## Question: How do I get the channel slope and mean free path of a multiwalled carbon tube from its resistance at different lengths?

I am modelling a multiwalled carbon nanotube as an interconnect at 400 K. The outer diameter is $D_o=$ 60 nm and the inner diameter is $D_i=$ 29.4 nm. The assumed radial spacing of neighbouring shells is $s=$ 0.34 nm. Every shell is contacted at both ends, and lead resistance has been subtracted.

These resistances were made up for the exercise and rounded like data:

| Length $L$ (µm) | Resistance $R$ (Ω) |
|---:|---:|
| 5 | 92.4 |
| 20 | 128 |
| 50 | 196 |

Each reading has an independent relative standard uncertainty of 1 %, rounding included.

In my model a shell of diameter $d$ has $ad$ conducting channels, averaged over shell types and thermal energies, and a mean free path $Kd$. What are $a$ and $K$, and how uncertain are they? I also need both at 300 K, assuming $a\propto T$ and $K\propto 1/T$.

## Answer

Use the shortest and longest tubes to find the parameters, and keep the middle one as a check. The ratio of two resistances fixes $K$ alone; either resistance then gives $a$.

### From one shell to the whole tube

Count channels without spin, so that each contributes $2e^2/h$ when ballistic. Define the mean free path $\lambda=Kd$ through the transmission $\lambda/(\lambda+L)$. One shell then has the conductance

$$G_{\rm shell}=\frac{2e^2}{h}\,\frac{ad}{1+L/(Kd)}=\frac{2e^2}{h}\,\frac{a\,d^2}{d+b},\qquad b=\frac{L}{K}.$$

The shells conduct in parallel, without current between them. Neighbouring diameters differ by $2s$, so give each shell a diameter interval of width $2s$ centred on its own diameter. I take $D_i$ and $D_o$ as the outer ends of this row of intervals, which therefore holds 45 shells. Replacing the sum by an integral gives

$$G=\frac{e^2}{hs}\,a\,F(b),\qquad F(b)=\int_{D_i}^{D_o}\frac{x^2}{x+b}\,dx .$$

Since $x^2/(x+b)=x-b+b^2/(x+b)$,

$$F(b)=\frac{D_o^2-D_i^2}{2}-b(D_o-D_i)+b^2\ln\frac{D_o+b}{D_i+b}.$$

With the parameters found below, the explicit shell sum for the longest tube differs from this formula by a relative 7 × 10⁻⁶.

### Does the ratio give a single $K$?

Label the shortest tube 1 and the longest tube 2. Then

$$\frac{R_2}{R_1}=\frac{F(L_1/K)}{F(L_2/K)}.$$

Both $a$ and $s$ have cancelled. To see how the right side depends on $K$, define the sensitivity

$$\gamma(b)=\frac{\partial\ln G}{\partial\ln K}=-\frac{d\ln F}{d\ln b}
=\frac{b}{F}\int_{D_i}^{D_o}\frac{x^2}{(x+b)^2}\,dx .$$

This is the average of $p=b/(x+b)$ with weight $x^2/(x+b)$, so $0<\gamma<1$. Differentiating both $p$ and the weight gives

$$\frac{d\gamma}{d\ln b}=\gamma(1-\gamma)-2\,{\rm Var}(p).$$

Let $m$ and $M$ be the smallest and largest values of $p$. The average of $(M-p)(p-m)$ cannot be negative, hence ${\rm Var}(p)\le(M-\gamma)(\gamma-m)$. With $t=1-D_i/D_o$, the ratios $m/M$ and $(1-M)/(1-m)$ are both at least $D_i/D_o$. Therefore $\gamma-m\le t\gamma$ and $M-\gamma\le t(1-\gamma)$, so

$$\frac{d\gamma}{d\ln b}\ge(1-2t^2)\,\gamma(1-\gamma).$$

Here $2t^2=$ 0.520, which is below 1. Thus $\gamma$ rises with length, and the logarithm of the resistance ratio has the slope $\gamma_1-\gamma_2<0$ in $\ln K$. The ratio falls steadily from $L_2/L_1$ at $K\to0$ to 1 at $K\to\infty$. The measured ratio, 2.12, lies between these limits, so there is one solution.

### Solving for the parameters

Solving the ratio equation numerically gives $K=$ 764. The first resistance then gives

$$a=\frac{hs}{e^2R_1F(L_1/K)},$$

or $a=$ 0.0796 nm⁻¹. The quantities needed for the errors are:

| $L$ (µm) | $b$ (nm) | $F$ (nm²) | $\gamma$ |
|---:|---:|---:|---:|
| 5 | 6.54 | 1194 | 0.127 |
| 20 | 26.2 | 867.4 | 0.363 |
| 50 | 65.4 | 562.9 | 0.583 |

### How the errors carry through

For small relative errors, write $\epsilon_i=\delta\ln G_i=-\delta\ln R_i$. The two readings obey

$$\epsilon_i=\delta\ln a+\gamma_i\,\delta\ln K,\qquad i=1,2.$$

Inverting this pair, with $\Delta=\gamma_2-\gamma_1$,

$$\delta\ln K=\frac{\epsilon_2-\epsilon_1}{\Delta},\qquad
\delta\ln a=\frac{\gamma_2\epsilon_1-\gamma_1\epsilon_2}{\Delta}.$$

For independent errors with the same relative standard uncertainty $u$,

$$\frac{\sigma_K}{K}=\frac{\sqrt2\,u}{\Delta},\qquad
\frac{\sigma_a}{a}=\frac{u\sqrt{\gamma_1^2+\gamma_2^2}}{\Delta}.$$

These are 3.1 % and 1.3 %, so at 400 K

- $K=$ 764 ± 24
- $a=$ (0.0796 ± 0.0010) nm⁻¹

The errors are correlated, with coefficient

$$r=-\frac{\gamma_1+\gamma_2}{\sqrt{2(\gamma_1^2+\gamma_2^2)}},$$

which equals −0.841. A larger $K$ goes with a smaller $a$, so use this correlation when you calculate anything from both.

A calibration error common to both readings behaves differently. Setting $\epsilon_1=\epsilon_2=\epsilon$ gives $\delta\ln K=0$ and $\delta\ln a=\epsilon$. An error in the assumed $s$, at fixed $D_i$ and $D_o$, likewise leaves $K$ alone and changes $a$ in proportion to $s$.

### Checking the middle reading

The fitted parameters predict 127 Ω for the middle tube, against the reading of 128 Ω. The prediction inherits the error

$$\epsilon_3^{\rm pred}=\frac{(\gamma_2-\gamma_3)\epsilon_1+(\gamma_3-\gamma_1)\epsilon_2}{\Delta}.$$

Adding the middle reading's own independent error gives a standard uncertainty of 1.2 % for the difference. The actual difference is 0.64 %, within one standard uncertainty, so this reading is consistent with the model.

### Rescaling the temperature

Your assumed scaling laws give

$$a(T_0)=a(T)\frac{T_0}{T},\qquad K(T_0)=K(T)\frac{T}{T_0}.$$

Taking the temperatures as exact leaves the relative uncertainties and the correlation unchanged. At 300 K,

- $K=$ 1019 ± 32
- $a=$ (0.0597 ± 0.0008) nm⁻¹

The product $aK$ does not change with temperature under these laws. For $b\gg D_o$, the integrand of $F$ tends to $x^2/b$, and

$$G\to\frac{e^2}{hs}\,\frac{aK(D_o^3-D_i^3)}{3L}.$$

The conductance of a sufficiently long tube therefore becomes independent of temperature in this model, while for $b\ll D_i$ it is proportional to $a$ and hence to $T$.

The resistance curves for the two temperatures are clearly separate for short tubes and draw together as the tube gets longer, while the readings at 400 K lie close to the lower curve. Plotted is $R$ against $L$ with the fitted $a$ and $K$ at 400 K and with their rescaled values at 300 K, for fixed $D_o=$ 60 nm, $D_i=$ 29.4 nm and $s=$ 0.34 nm.

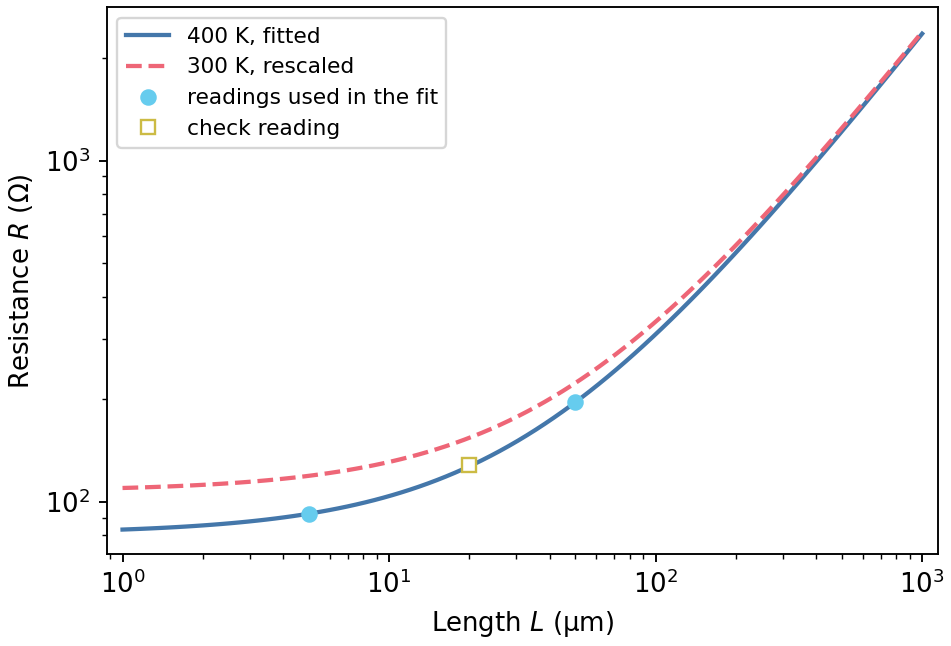

